# The connected determinant recursion: margin comments

**1. On what is being expanded.** Take spin-1/2 fermions on a finite lattice, with

$$H=H_0+U\sum_r \hat n_{r\uparrow}\hat n_{r\downarrow},\qquad H_0=\sum_{r,r',\sigma}h_{rr'}\,c^\dagger_{r\sigma}c_{r'\sigma},\qquad \hat n_{r\sigma}=c^\dagger_{r\sigma}c_{r\sigma}.$$

The matrix $h$ is Hermitian and independent of spin. It includes the chemical potential and is held fixed as $U$ varies. The ensemble is grand canonical at finite $\beta=1/k_BT$, with $Z=\mathrm{Tr}\,e^{-\beta H}$, and a subscript 0 on $Z$ or on an average means $U=0$. The observable is the occupation $\rho=\langle\hat n_{r_0\uparrow}\rangle$ of one site.

A vertex is a point $x=(r,\tau)$ in space and imaginary time, with $\int dx=\sum_r\int_0^\beta d\tau$. Operators evolve as $O(\tau)=e^{\tau H_0}Oe^{-\tau H_0}$, and $\mathcal T$ puts later times to the left, with a minus sign for each exchange of fermion operators. The set $V=\{1,\dots,n\}$ labels $n$ vertices, and $dx_V=dx_1\cdots dx_n$. The external point $x_0=(r_0,0)$ does not belong to $V$. The Dyson series for $e^{\beta H_0}e^{-\beta H}$ gives

$$\frac{Z}{Z_0}=\sum_{n\ge0}\frac{(-U)^n}{n!}\int dx_V\,D(V),\qquad \frac{Z}{Z_0}\,\rho=\sum_{n\ge0}\frac{(-U)^n}{n!}\int dx_V\,A(V),\tag{1}$$

where

$$D(V)=\Big\langle\mathcal T\prod_{a\in V}\hat n_\uparrow(x_a)\hat n_\downarrow(x_a)\Big\rangle_0,\qquad A(V)=\Big\langle\mathcal T\,\hat n_\uparrow(x_0)\prod_{a\in V}\hat n_\uparrow(x_a)\hat n_\downarrow(x_a)\Big\rangle_0 .$$

The factor $(-U)^n$ stays outside every function of a vertex set. The Fock space has finite dimension, so both series in (1) are entire in $U$. The first equals 1 at $U=0$, so their ratio $\rho$ is analytic near $U=0$.

**2. On "all diagrams sum to a determinant".** Define the free propagator of either spin by

$$g_{ab}=\langle\mathcal T\,c^\dagger(x_b)\,c(x_a)\rangle_0,$$

with $c^\dagger$ on the left at equal times, so that $g_{aa}$ is the free occupation. Configurations in which two different points share a time have measure zero and are excluded. Since $H_0$ is quadratic, Wick's theorem applies, and the time-ordered average of a product of densities of one spin is the determinant of the $g_{ab}$ among their points. The two spins are independent under $H_0$. Writing $g_S$ for the matrix restricted to a set $S$,

$$D(S)=(\det g_S)^2,\qquad A(S)=\det g_{S\cup\{0\}}\,\det g_S.\tag{2}$$

The empty determinant is 1, so $D(\emptyset)=1$ and $A(\emptyset)=g_{00}$. For a given configuration, every $A(S)$ and $D(S)$ with $S\subseteq V$ is built from principal minors of a single matrix of size $n+1$.

**3. On what a diagram is.** Expand both determinants in $A(V)$ by the Leibniz formula. A term is a pair of permutations, $\pi$ of $V\cup\{0\}$ for spin up and $\pi'$ of $V$ for spin down, with weight

$$\operatorname{sgn}\pi\,\operatorname{sgn}\pi'\prod_{a\in V\cup\{0\}}g_{a\pi(a)}\prod_{a\in V}g_{a\pi'(a)}.\tag{3}$$

Regard each factor $g_{ab}$ as a line between $a$ and $b$. The pair is then a labelled diagram with $2n+1$ lines. Cycles of the permutations are fermion loops, and a fixed point is a tadpole, a line that closes on its own vertex. Call the diagram connected if every vertex can be reached from 0 along lines of either spin. **Define $C(V)$ as the sum of the weights (3) over the connected diagrams**, at fixed positions and times. The terms of $D(V)$, the vacuum diagrams, are the pairs of permutations of $V$, with no condition of connectedness.

**4. On why the disconnected part factorises, signs included.** Given a diagram of $A(V)$, let $S\subseteq V$ be the set of vertices that can be reached from 0. No line joins $S\cup\{0\}$ to $V\setminus S$, so each permutation splits into one permutation on each side. The side containing 0 is a connected diagram on $S$, and the other side is a vacuum diagram on $V\setminus S$. Conversely, any connected diagram on $S$ together with any vacuum diagram on $V\setminus S$ forms one diagram of $A(V)$ whose reachable set is $S$. The correspondence is one to one.

The product of propagators splits between the two sides. The sign splits too, because a cycle of length $\ell$ contributes $(-1)^{\ell-1}$ whatever labels it carries, and each cycle lies on one side. Sorting the diagrams by $S$ therefore gives

$$A(V)=\sum_{S\subseteq V}C(S)\,D(V\setminus S).\tag{4}$$

No symmetry factor appears, since the vertices are labelled and each pair of permutations is counted once.

**5. On solving for the connected sum.** The term $S=V$ in (4) is $C(V)D(\emptyset)=C(V)$. Moving the other terms across gives the recursion

$$\boxed{\,C(V)=A(V)-\sum_{S\subsetneq V}C(S)\,D(V\setminus S)\,}\tag{5}$$

**The proper subsets include the empty set**, with $C(\emptyset)=A(\emptyset)=g_{00}$. The argument of comment 4 holds with any subset in place of $V$, and the right side of (5) involves $C$ on smaller sets. By induction on the size of the set, (4) has a unique solution, obtained by visiting the subsets in order of increasing size.

For one vertex,

$$C(\{1\})=(g_{00}g_{11}-g_{01}g_{10})\,g_{11}-g_{00}\,g_{11}^2=-g_{01}g_{10}\,g_{11}.\tag{6}$$

Here the empty set supplies the whole subtraction. What remains is an up loop through 0 and 1 with a down tadpole on vertex 1.

**6. On "the denominator cancels".** Equation (4) holds point by point, and its link to $\rho$ comes from integration. Put

$$a_n=\frac1{n!}\int dx_V\,A(V),\qquad d_n=\frac1{n!}\int dx_V\,D(V),\qquad \rho_n=\frac1{n!}\int dx_V\,C(V).$$

Relabelling the vertices permutes rows and columns together, which leaves the determinants unchanged. By (5) it leaves $C$ unchanged as well. The two factors in a term of (4) depend on disjoint variables, so each of the $\binom nk$ subsets of size $k$ contributes the same integral, $k!\,\rho_k\,(n-k)!\,d_{n-k}$. Dividing by $n!$ cancels the binomial coefficient:

$$a_n=\sum_{k=0}^n\rho_k\,d_{n-k}.$$

This is the Cauchy product rule for power series. Comparison with (1) identifies the $\rho_n$ as the coefficients of the ratio, so within its radius of convergence

$$\rho=\sum_{n\ge0}(-U)^n\rho_n=\sum_{n\ge0}\frac{(-U)^n}{n!}\int dx_V\,C(V).\tag{7}$$

**7. On "about $n!$ diagrams".** At fixed vertex positions $A(V)$ has $n!\,(n+1)!$ terms and $D(V)$ has $(n!)^2$. Let $N_n$ be the number of connected labelled diagrams. The correspondence of comment 4, with every weight replaced by 1, gives

$$N_n=n!\,(n+1)!-\sum_{k=0}^{n-1}\binom nk N_k\,[(n-k)!]^2 .$$

Starting from $N_0=1$, this yields $N_1=1$, $N_2=6$, and for $N_3$ the value 78. For a lower bound, let $\pi$ be a single cycle through all $n+1$ points. There are $n!$ such cycles, and each gives a connected diagram with any of the $n!$ choices of $\pi'$. Hence $(n!)^2\le N_n\le n!\,(n+1)!$.

A relabelling that leaves a connected diagram unchanged fixes 0 and commutes with both permutations. It then fixes every vertex reached from 0 by applying them repeatedly, which is every vertex. Each unlabelled diagram thus has $n!$ distinct labellings, and

$$n!\le \frac{N_n}{n!}\le(n+1)!.$$

The phrase "about $n!$" refers to unlabelled diagrams. The function $C(V)$ contains all labellings of each, at least $(n!)^2$ terms.

**8. On where $3^n$ comes from.** Count an addition, a multiplication, a division or a combined multiply-and-subtract as one operation. Store each $C(S)$ once it is computed. A set of size $k$ has $2^k-1$ proper subsets, each costing one multiply-and-subtract in (5). Since $C$ is needed on every subset of $V$, the total is

$$K_{\rm dir}=\sum_{k=0}^n\binom nk(2^k-1)=3^n-2^n,\tag{8}$$

by the binomial theorem. The base 3 counts the places a vertex can occupy in a nested pair $S\subseteq W\subseteq V$: in $S$, in $W\setminus S$, or outside $W$. The storage is $2^n$ numbers for each of $A$, $D$ and $C$.

**9. On the cost of the determinants.** Gaussian elimination with row exchanges takes $O(k^3)$ operations for a minor of size $k$. Since

$$\sum_{k=0}^n\binom nk k^3=n^2(n+3)\,2^{n-3},$$

computing the minors separately costs $O(n^32^n)$. The ratio $n^32^n/3^n$ tends to zero, so the complete evaluation is $O(3^n)$. A total of $O(n^22^n)$, however, requires the minors to share their work.

For this, take as a further premise that no principal minor vanishes. Choose an index $j$. The minors without $j$ are those of the matrix with row and column $j$ deleted. The minors with $j$ are $g_{jj}$ times the minors of the Schur complement

$$g'_{ab}=g_{ab}-\frac{g_{aj}}{g_{jj}}\,g_{jb},\qquad a,b\ne j,$$

because subtracting multiples of row $j$ from the other rows preserves each determinant that contains $j$. Repeat the step on both smaller matrices. Every pivot is a ratio of principal minors and is nonzero by the premise.

A step that leaves matrices of size $m$ costs $m$ divisions, $m^2$ updates and one multiplication for the running product of pivots. Starting from size $n+1$, there are $2^{n-m}$ such steps. All principal minors therefore cost

$$\sum_{m=0}^{n}2^{n-m}(m^2+m+1)<2^n(6+2+2)=10\cdot2^n$$

operations, where the three infinite sums of $m^22^{-m}$, $m2^{-m}$ and $2^{-m}$ give the bound. Two more multiplications per subset produce $A$ and $D$, so the input to (5) costs $O(2^n)$.

**10. On "fast subset convolution", when the unknown is inside the convolution.** Equation (4) has to be inverted, so the operation needed is a division. Give each vertex a commuting variable $y_a$, write $y^S=\prod_{a\in S}y_a$, and form

$$\mathcal A(y)=\sum_{S\subseteq V}A(S)\,y^S,\qquad \mathcal D(y)=\sum_{S\subseteq V}D(S)\,y^S.$$

The constant term of $\mathcal D$ is 1, so $\mathcal Q=\mathcal A/\mathcal D$ exists as a formal power series. Compare coefficients of $y^S$ in $\mathcal A=\mathcal Q\mathcal D$. A monomial with a repeated variable cannot contribute to $y^S$, so the square-free coefficients of $\mathcal Q$ obey (4). By uniqueness they are the $C(S)$. In particular, $C(V)$ is the coefficient of $y_1\cdots y_n$ in $\mathcal Q$.

To extract it, choose $W\subseteq V$ and set $y_a=z$ for $a\in W$ and $y_a=0$ otherwise. This gives polynomials in one variable,

$$\hat A_W(z)=\sum_{S\subseteq W}A(S)\,z^{|S|},\qquad \hat D_W(z)=\sum_{S\subseteq W}D(S)\,z^{|S|}.$$

Let $[z^n]$ denote the coefficient of $z^n$. Then $[z^n](\hat A_W/\hat D_W)$ is the sum of the coefficients of all monomials of degree $n$ in $\mathcal Q$ whose variables lie in $W$. Sum over $W$ with the sign $(-1)^{n-|W|}$. A monomial whose variables make up the set $R$ receives the factor

$$\sum_{R\subseteq W\subseteq V}(-1)^{n-|W|},$$

which is 1 for $R=V$ and $(1-1)^{n-|R|}=0$ otherwise. A monomial of degree $n$ that contains all $n$ variables is $y_1\cdots y_n$. Therefore

$$C(V)=\sum_{W\subseteq V}(-1)^{n-|W|}\,[z^n]\,\frac{\hat A_W(z)}{\hat D_W(z)}.\tag{9}$$

**11. On where $n^22^n$ comes from.** Evaluate (9) in three stages.

*Subset sums.* Start with the array $A(W)z^{|W|}$. For $j=1,\dots,n$ in turn, add the entry at $W\setminus\{j\}$ to the entry at $W$, for every $W$ containing $j$. By induction, after pass $j$ the entry at $W$ is the sum over those subsets of $W$ that agree with $W$ on all labels above $j$. After pass $n$ it is $\hat A_W$. There are $n$ passes of $2^{n-1}$ additions for each of $n+1$ powers of $z$. The two arrays $\hat A$ and $\hat D$ together take $n(n+1)2^n$ additions.

*Division.* For each $W$, the coefficients $q_k$ of the quotient follow from

$$q_k=[z^k]\hat A_W-\sum_{j=1}^k q_{k-j}\,[z^j]\hat D_W .$$

Reaching $k=n$ takes $n(n+1)/2$ operations per set.

*Alternating sum.* Combining the $2^n$ results takes $2^n-1$ additions.

With no saving made for entries that are zero, the total is

$$K_{\rm fast}=\tfrac32\,n(n+1)\,2^n+2^n-1.\tag{10}$$

Together with comment 9 this gives $O(n^22^n)$ operations, at the price of $O(n2^n)$ storage. In this way of counting, (10) is larger than (8) at $n=14$ and smaller at $n=15$. Either count divided by $n!$ tends to zero as $n$ grows.

**12. On "it works in the thermodynamic limit".** Neither count contains the number of sites once the matrix $g$ is given. It remains to show that the integral in (7) has a limit. Let the lattice be a box that grows to fill an infinite periodic lattice, and take two premises. First, the propagator converges for each pair of points. Second, it obeys

$$|g_{ab}|\le\gamma(r_a-r_b),\qquad \Gamma=\sum_r\gamma(r)<\infty,$$

at all times, with an even function $\gamma$ that does not depend on the box.

A connected diagram on $n+1$ points contains a spanning tree of $n$ lines. Bound each of the other $n+1$ lines by $\Gamma$. Now integrate over a vertex other than 0 that is a leaf of the tree: its time gives $\beta$, and its position gives at most $\Gamma$. Remove that leaf and repeat until 0 is left. Each diagram is bounded by $\beta^n\Gamma^{2n+1}$, so

$$\int dx_V\,|C(V)|\le N_n\,\beta^n\,\Gamma^{2n+1}.\tag{11}$$

Extend the integrand by zero outside the box. The tree bounds form an integrable majorant independent of the box, and dominated convergence shows that each $\rho_n$ tends to the same integral evaluated with the propagator of the infinite lattice. This is a statement about each order separately, and summing the limiting series requires its convergence as an additional premise.

The subtraction in (5) is what makes the integral finite. With a translation-invariant propagator and $g_{00}\ne0$, the disconnected term removed in (6) equals $g_{00}^3$ wherever vertex 1 lies. Its integral over $M$ sites is $\beta Mg_{00}^3$, which diverges with $M$.

Finally, draw configurations on the infinite lattice from a probability density $P$ that is positive wherever $C\ne0$. The mean of $C(V)/(n!\,P)$ exists by (11) and equals $\rho_n$. The counts (8) and (10) are costs per sample of this Monte Carlo estimator.

**13. On the determinants of the Hubbard atom.** Take one site with $H_0=\xi(\hat n_\uparrow+\hat n_\downarrow)$, where $\xi$ is the level energy measured from the chemical potential. Put $f=1/(e^{\beta\xi}+1)$ and $p=1-f$. Since $c(\tau)=e^{-\xi\tau}c$ and $c^\dagger(\tau)=e^{\xi\tau}c^\dagger$,

$$g_{ab}=e^{-\xi(\tau_a-\tau_b)}\times\begin{cases}f,&\tau_a\le\tau_b,\\-p,&\tau_a>\tau_b.\end{cases}$$

The exponentials cancel around every loop and can be dropped. With the points ordered by increasing time, a matrix of size $m$ has $f$ on and above the diagonal and $-p$ below it. Subtract the first row from the others. Each of them becomes $-1$ to the left of the diagonal and 0 elsewhere. Expansion along the last column gives $(-1)^{m-1}f\cdot(-1)^{m-1}=f$. By (2),

$$A(\emptyset)=f,\qquad A(S)=D(S)=f^2\quad(S\ne\emptyset).$$

Thus $C(S)$ depends on the size of $S$ and not on the times. Call it $C_k$ for $|S|=k$. Each time integral gives $\beta$, and with $u=\beta U$ equation (7) becomes $\rho=\sum_n(-u)^nC_n/n!$.

**14. On second order, by hand.** The recursion gives $C_0=f$ and $C_1=f^2-f\cdot f^2=f^2p$. A set of two vertices has one empty subset and two subsets of one vertex, so

$$C_2=f^2-C_0f^2-2C_1f^2=f^2p\,(1-2f^2).\tag{12}$$

For comparison, list the six connected diagrams with $0<\tau_1<\tau_2$. They form three pairs. Write $L=g_{01}g_{12}g_{20}+g_{02}g_{21}g_{10}=fp(p-f)$ for the two up loops through all three points.

| Spin up | Spin down | Sum of the pair |
|---|---|---|
| loop through 0, 1, 2 | two tadpoles | $Lg_{11}g_{22}=f^3p(p-f)$ |
| loop through 0, 1, 2 | loop through 1, 2 | $-Lg_{12}g_{21}=f^2p^2(p-f)$ |
| loop through 0 and one vertex, tadpole on the other | loop through 1, 2 | $(g_{01}g_{10}g_{22}+g_{02}g_{20}g_{11})g_{12}g_{21}=2f^3p^2$ |

Using $f+p=1$, the total is $f^2p\,(p-f+2fp)=f^2p\,(1-2f^2)$, which is (12).

**15. On third order, by both routes.** The proper subsets of three vertices are the empty set, three single vertices and three pairs. Hence

$$C_3=f^2-C_0f^2-3C_1f^2-3C_2f^2=f^2p\,(1-6f^2+6f^4).\tag{13}$$

This line sums the 78 connected diagrams among the 144 terms of $A(V)$.

For the route through (9), a set $W$ of size $m$ has $\hat A_W=f+f^2w$ and $\hat D_W=1+f^2w$, with $w=(1+z)^m-1$. The quotient is

$$\frac{f+f^2w}{1+f^2w}=f+f^2p\,\big(w-f^2w^2+f^4w^3-\cdots\big).\tag{14}$$

The coefficient of $z^3$ in the bracket is $0$, $f^4$, $8f^4-4f^2$ and $27f^4-18f^2+1$ for $m=0,1,2,3$. The signs and the numbers of subsets give these the weights $-1,3,-3,1$. The weighted sum is $1-6f^2+6f^4$, which reproduces (13).

**16. On checking against the trace.** At $U=0$ the empty, up, down and doubly occupied states have probabilities $p^2$, $fp$, $fp$ and $f^2$. The interaction multiplies the last weight by $e^{-u}$, so

$$\rho=\frac{fp+f^2e^{-u}}{1-f^2+f^2e^{-u}}.\tag{15}$$

This is the left side of (14) with $w=e^{-u}-1$. Through third order, $w=-u+u^2/2-u^3/6$, $w^2=u^2-u^3$ and $w^3=-u^3$. Substitution gives

$$\rho=f-f^2p\left[u-(1-2f^2)\frac{u^2}{2}+(1-6f^2+6f^4)\frac{u^3}{6}\right]+O(u^4),$$

in agreement with $C_1$, (12) and (13). The denominator of (15) vanishes at $u=-\ln(f^{-2}-1)+i\pi(2j+1)$ for integer $j$. There the numerator equals $-p\ne0$, so these points are poles, and the nearest pair sets the radius of convergence,

$$u_c=\sqrt{\pi^2+\ln^2(f^{-2}-1)}.$$

**17. With numbers.** Let the atom stand for an isolated, spin-degenerate defect level in a model semiconductor at 300 K. Assume a level 10 meV above the chemical potential and assume a repulsion of 20 meV. For this model $f$ is 0.40448 and $u$ is 0.774, inside the radius of convergence of 3.54. Equation (15) gives an occupation per spin of 0.34693, and the recursion gives the following approach to it.

| $n$ | $C_n$ | $(-u)^nC_n/n!$ | Sum through order $n$ | Sum minus (15) |
|---|---|---|---|---|
| 0 | 0.40448 | 0.40448 | 0.40448 | 0.05755 |
| 1 | 0.09743 | -0.07538 | 0.32911 | -0.01782 |
| 2 | 0.06555 | 0.01962 | 0.34872 | 0.00180 |
| 3 | 0.01744 | -0.00135 | 0.34738 | 0.00045 |

The magnitude of the difference falls at each of these orders. It is 0.52 percent of the occupation at second order and 0.13 percent at third order.

The repulsion $U$ is varied in the plot, which compares the exact occupation (15) with the sums through first, second and third order at fixed $T$ = 300 K and $\xi$ = 10 meV. The exact occupation falls and levels off, and each added order follows it to a larger repulsion. All three sums depart from it before $U$ reaches the radius of convergence $u_ck_BT$ = 91.5 meV, marked by the vertical line.

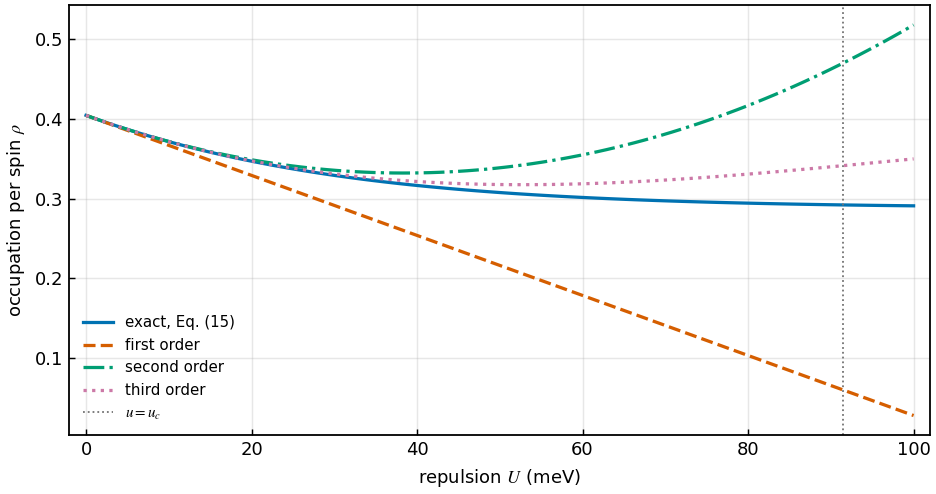

